# Hydrogen reduction front in a mixed silicon-germanium oxide

Hydrogen that diffuses into $\mathrm{Si}_{1-y}\mathrm{Ge}_y\mathrm{O}_2$ and reduces its germanium at a sharp front moves that front to the depth

$$
z(t)=\sqrt{\frac{D_H C_s t}{yN}} .
$$

Here $D_H$ is the diffusivity of dissolved H₂, $C_s$ its concentration just inside the gas-side surface, $N$ the number of cations (Si plus Ge) per volume, and $y$ the fraction of these cations that are Ge. The law is derived below as the limit $C_s/(2yN)\to 0$ of a diffusion problem with a moving boundary. The reduced Ge atoms left behind the front are the supply from which Ge nanocrystals form.

## Premises and conventions

The depth $x$ is measured from the gas-side surface, $x=0$, into the film, and fluxes are positive towards larger $x$. Concentrations are numbers of molecules or atoms per volume of film.

1. **Geometry.** The film is laterally uniform and fills $0<x<L$. It keeps its thickness during reduction, and hydrogen enters from the gas side alone.
2. **Composition.** All germanium is initially present as GeO₂ units of the mixed oxide, with uniform density $yN$. Silicon stays oxidised.
3. **Reaction.** Each Ge is reduced by two hydrogen molecules,
$$
\mathrm{GeO_2}+2\,\mathrm{H_2}\rightarrow \mathrm{Ge}+2\,\mathrm{H_2O}.
$$
The reaction is irreversible and is completed at the plane $x=z(t)$. It is so fast that the dissolved H₂ concentration vanishes there.
4. **Transport.** Hydrogen moves as dissolved H₂ molecules through the reduced layer $0<x<z$, with constant $D_H$. It is not consumed within that layer. Both $D_H$ and $C_s$ therefore belong to the reduced layer, including any Ge particles in it.
5. **Supply.** The film contains no hydrogen and no reduced layer at $t=0$. From then on, the gas holds the surface concentration at the constant value $C_s$.
6. **Water.** Water escapes freely: it neither drives the reaction backwards nor alters $D_H$ or $C_s$.

With $C(x,t)$ for the dissolved H₂ concentration, Fick's laws and the premises give

$$
J=-D_H\frac{\partial C}{\partial x},\qquad
\frac{\partial C}{\partial t}=D_H\frac{\partial^2 C}{\partial x^2}
\quad (0<x<z),
$$

$$
C(0,t)=C_s,\qquad C(z(t),t)=0,\qquad z(0)=0 .
$$

One more condition is needed to determine the motion of the front.

## Step 1: hydrogen balance at the front

Consider unit area of film. When the front advances by $dz$, it converts $yN\,dz$ germanium atoms and consumes $2yN\,dz$ hydrogen molecules. Hydrogen entering through the surface is either stored in the reduced layer or consumed at the front:

$$
J(0,t)=\frac{d}{dt}\int_0^{z(t)}C(x,t)\,dx+2yN\frac{dz}{dt}.
$$

The integral has a moving upper limit. Leibniz's rule and the diffusion equation give

$$
\frac{d}{dt}\int_0^{z}C\,dx
=\int_0^z\frac{\partial C}{\partial t}\,dx+C(z,t)\frac{dz}{dt}
=J(0,t)-J(z,t),
$$

because $C(z,t)=0$. Inserting this into the balance cancels $J(0,t)$ and leaves

$$
J(z,t)=2yN\frac{dz}{dt}.
$$

The factor 2 is the number of H₂ molecules per Ge atom. The product $yN$ converts a front speed into a number of Ge atoms reduced per area and time.

## Step 2: concentration in the reduced layer

Before the front reaches $x=L$, the film thickness does not enter the equations. The remaining length scale is $\sqrt{D_H t}$. This suggests a solution in the scaled depth

$$
\eta=\frac{x}{2\sqrt{D_H t}},\qquad C=C_s f(\eta),\qquad z=2\lambda\sqrt{D_H t},
$$

with a constant $\lambda>0$ still to be found. The derivatives are

$$
\frac{\partial C}{\partial t}=-\frac{\eta}{2t}C_s f'(\eta),\qquad
D_H\frac{\partial^2 C}{\partial x^2}=\frac{C_s}{4t}f''(\eta).
$$

Equating them gives $f''=-2\eta f'$. One integration yields $f'=A e^{-\eta^2}$, with a constant $A$. A second integration, with $f(0)=1$ and $f(\lambda)=0$, gives

$$
f(\eta)=1-\frac{\operatorname{erf}\eta}{\operatorname{erf}\lambda},
\qquad
C(x,t)=C_s\left[1-\frac{\operatorname{erf}\!\left(x/(2\sqrt{D_Ht})\right)}{\operatorname{erf}\lambda}\right].
$$

This satisfies the diffusion equation and both concentration conditions for every positive $\lambda$. The front balance selects its value.

## Step 3: the equation for the front constant

Since $d(\operatorname{erf}\eta)/d\eta=(2/\sqrt\pi)e^{-\eta^2}$, the flux arriving at the front is

$$
J(z,t)=\frac{C_s e^{-\lambda^2}}{\operatorname{erf}\lambda}\sqrt{\frac{D_H}{\pi t}} .
$$

Differentiating $z=2\lambda\sqrt{D_Ht}$ gives the front speed

$$
\frac{dz}{dt}=\lambda\sqrt{\frac{D_H}{t}} .
$$

Both expressions vary as $t^{-1/2}$, so the front balance can hold at all times with a constant $\lambda$. Inserting them and cancelling $\sqrt{D_H/t}$ gives

$$
F(\lambda)\equiv\sqrt{\pi}\,\lambda e^{\lambda^2}\operatorname{erf}\lambda=\sigma,
\qquad
\sigma\equiv\frac{C_s}{2yN}.
$$

The dimensionless number $\sigma$ compares the dissolved hydrogen at the surface with the hydrogen needed to reduce the same volume of oxide.

To see that this equation has one positive root, write the error function as an integral:

$$
F(\lambda)=2\lambda\int_0^\lambda e^{\lambda^2-s^2}\,ds .
$$

As $\lambda$ grows, the prefactor, the integration range and the integrand all grow. Hence $F$ increases steadily. It starts from zero and grows without bound, so it takes each positive value $\sigma$ once.

## Step 4: the dilute-hydrogen limit

The same integral bounds the root without a series expansion. For $0<s<\lambda$, the integrand lies between 1 and $e^{\lambda^2}$. Therefore

$$
2\lambda^2<\sigma<2\lambda^2e^{\lambda^2}.
$$

The left inequality gives $\lambda^2<\sigma/2$. Used in the right inequality, it gives

$$
\sigma e^{-\sigma/2}<2\lambda^2<\sigma .
$$

The squared front depth is $z^2=4\lambda^2D_Ht$. Multiplying the last inequalities by $2D_Ht$ and using $2\sigma=C_s/(yN)$ yields

$$
\frac{D_HC_st}{yN}\,e^{-\sigma/2}<z^2<\frac{D_HC_st}{yN}.
$$

As $\sigma\to0$, the two bounds have the same leading value, and

$$
\boxed{z(t)=\sqrt{\frac{D_HC_st}{yN}}}\qquad(\sigma\to0,\; z\leq L).
$$

For finite $\sigma$, the square roots of the bounds show that the depth from the full diffusion problem is smaller than the boxed value by a relative amount below $1-e^{-\sigma/4}$, which itself is less than $\sigma/4$.

## Where the factor of two goes

The boxed law contains no explicit 2, although two H₂ molecules are consumed per Ge atom. The limiting concentration profile shows why. At fixed $x/z$, the scaled depth is $\eta=\lambda x/z$. Since $\operatorname{erf}(\lambda x/z)/\operatorname{erf}\lambda\to x/z$ as $\lambda\to0$, the profile becomes a straight line:

$$
C(x,t)\to C_s\left(1-\frac{x}{z}\right),\qquad J\to\frac{D_HC_s}{z}.
$$

The front balance then reads

$$
2yN\frac{dz}{dt}=\frac{D_HC_s}{z}
\quad\Longrightarrow\quad
2yN\int_0^z z'\,dz'=D_HC_s\int_0^t dt' .
$$

The left-hand integral is $z^2/2$. Its factor $1/2$ cancels the stoichiometric factor 2, leaving $yNz^2=D_HC_st$.

## Consequences for a film

**Time to reduce the whole film.** Setting $z=L$ gives

$$
t_L=\frac{yNL^2}{D_HC_s}.
$$

At fixed material parameters, doubling the thickness multiplies this time by four.

**Germanium made available.** The number of reduced Ge atoms per film area is

$$
n_{\mathrm{Ge}}=yNz=\sqrt{yND_HC_st}.
$$

If $D_H$, $C_s$ and $N$ are held fixed, a larger Ge fraction makes the front shallower, as $y^{-1/2}$, but increases the number of reduced atoms, as $y^{1/2}$. The released water amounts to $2n_{\mathrm{Ge}}$ molecules per area.

**Changing gas supply or temperature.** Let $D_H$ and $C_s$ vary with time while the concentration profile remains linear. If a reduced layer of depth $z_i$ is already present at $t=0$, integrating the front balance gives

$$
z^2=z_i^2+\frac{1}{yN}\int_0^t D_H(t')C_s(t')\,dt' .
$$

Thus squared depths add over successive anneal steps. The depths themselves do not add when two successive steps both advance the front.

## What a fast reaction means

The fast-reaction premise can be tested by giving the front a finite rate. For this section, take the reaction flux to be $kC_i$, where $C_i$ is the H₂ concentration at the front and $k$ has the unit of a velocity. Keep a linear profile, let no gas enter the unreduced oxide, and take $C_i$ to be small beside $2yN$, so that storage at the moving front can be left out. Equality of the diffusion and reaction fluxes gives

$$
\frac{D_H(C_s-C_i)}{z}=kC_i
\quad\Longrightarrow\quad
C_i=\frac{C_s}{1+kz/D_H}.
$$

The front balance is now

$$
2yN\frac{dz}{dt}=\frac{kC_s}{1+kz/D_H}.
$$

Multiplying by $1+kz/D_H$ and integrating from $z=0$ gives

$$
z^2+\frac{2D_H}{k}z=\frac{D_HC_st}{yN}.
$$

The parabolic law follows when $z\gg2D_H/k$. In the opposite limit, the linear term controls the depth and $z=kC_st/(2yN)$. A measured front depth proportional to time would therefore contradict the fast-reaction premise within this model.

The front depth $z$, in units of $2D_H/k$, is plotted against the scaled time $k^2C_st/(4yND_H)$ for constant $D_H$, $C_s$, $k$ and $yN$, together with its two limits. The finite-rate depth follows the linear limit at early times and bends over to the parabolic law at late times, staying below both. The two limits cross at $z=2D_H/k$.

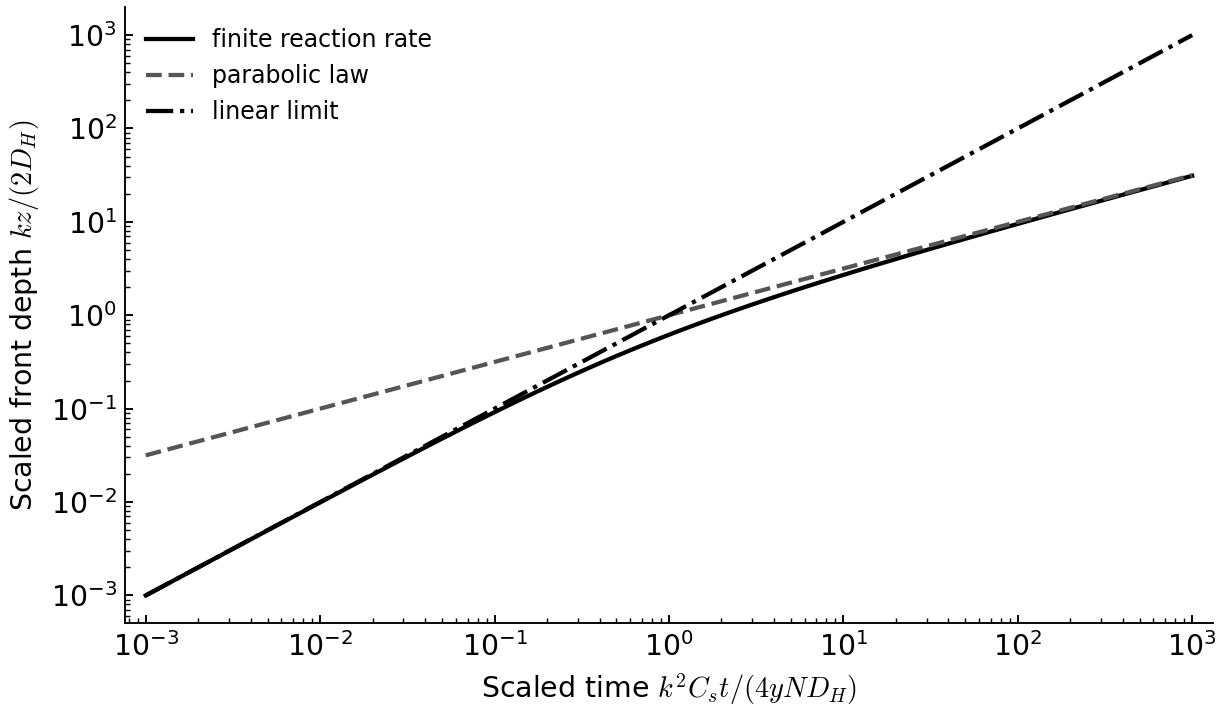

## What free water escape means

Water must leave through the same reduced layer. Let $D_w$ be its diffusivity and $C_w$ its concentration at the front, with zero water concentration at the gas-side surface. Take linear profiles for both species, no gas in the unreduced oxide, and both dissolved concentrations small beside $2yN$. Two H₂ molecules enter the reaction for every two H₂O molecules leaving it, so their flux magnitudes are equal:

$$
D_wC_w=D_H(C_s-C_i).
$$

For the irreversible reaction, $C_i=0$ and the water concentration at the front is $C_w=D_HC_s/D_w$.

Now replace irreversibility by local equilibrium at the front, while still letting the front convert all Ge it passes. At fixed temperature and fixed activities of GeO₂ and Ge, equilibrium fixes the ratio $K=C_w/C_i$ when both dissolved gases obey Henry's law. Substituting $C_w=KC_i$ into the flux equality gives

$$
C_i=\frac{D_HC_s}{D_H+KD_w}.
$$

The driving concentration is reduced from $C_s$ to $C_s-C_i$, and integration of the front balance gives

$$
z^2=\frac{D_HC_st}{yN}\,\frac{KD_w}{D_H+KD_w}.
$$

The last fraction approaches 1 for $KD_w\gg D_H$. This is the condition for free escape in the reversible model. Fast water diffusion alone does not ensure it, because a small $K$ can offset a large $D_w$.

## Numerical illustration

A high-pressure-grown oxide film of thickness 200 nm and Ge cation fraction $y$ = 0.4 is held in pure H₂ at 800 °C for 1 s. The model uses an assumed cation density $N$ = 2.2 × 10²² cm⁻³, an assumed hydrogen diffusivity $D_H$ = 4 × 10⁻⁶ cm² s⁻¹ and an assumed surface concentration $C_s$ = 3 × 10¹⁷ cm⁻³. The last two are the model's parameters for the stated temperature and gas.

First, the dilution parameter is

$$
\sigma=\frac{C_s}{2yN},
$$

which evaluates to 1.70 × 10⁻⁵. By the bounds of Step 4, the relative error of the boxed depth against the full diffusion problem is below $\sigma/4$, or 4.26 × 10⁻⁶.

The front depth follows from $z=\sqrt{D_HC_st/(yN)}$ and is **117 nm**. This is less than the film thickness, so the front has not reached the substrate. The reduced layer contains $yNz$ = 1.03 × 10¹⁷ Ge atoms per cm². Under the same conditions, the front crosses the whole film after $t_L=yNL^2/(D_HC_s)$ = **2.93 s**. These values are results of the model with its assumed parameters.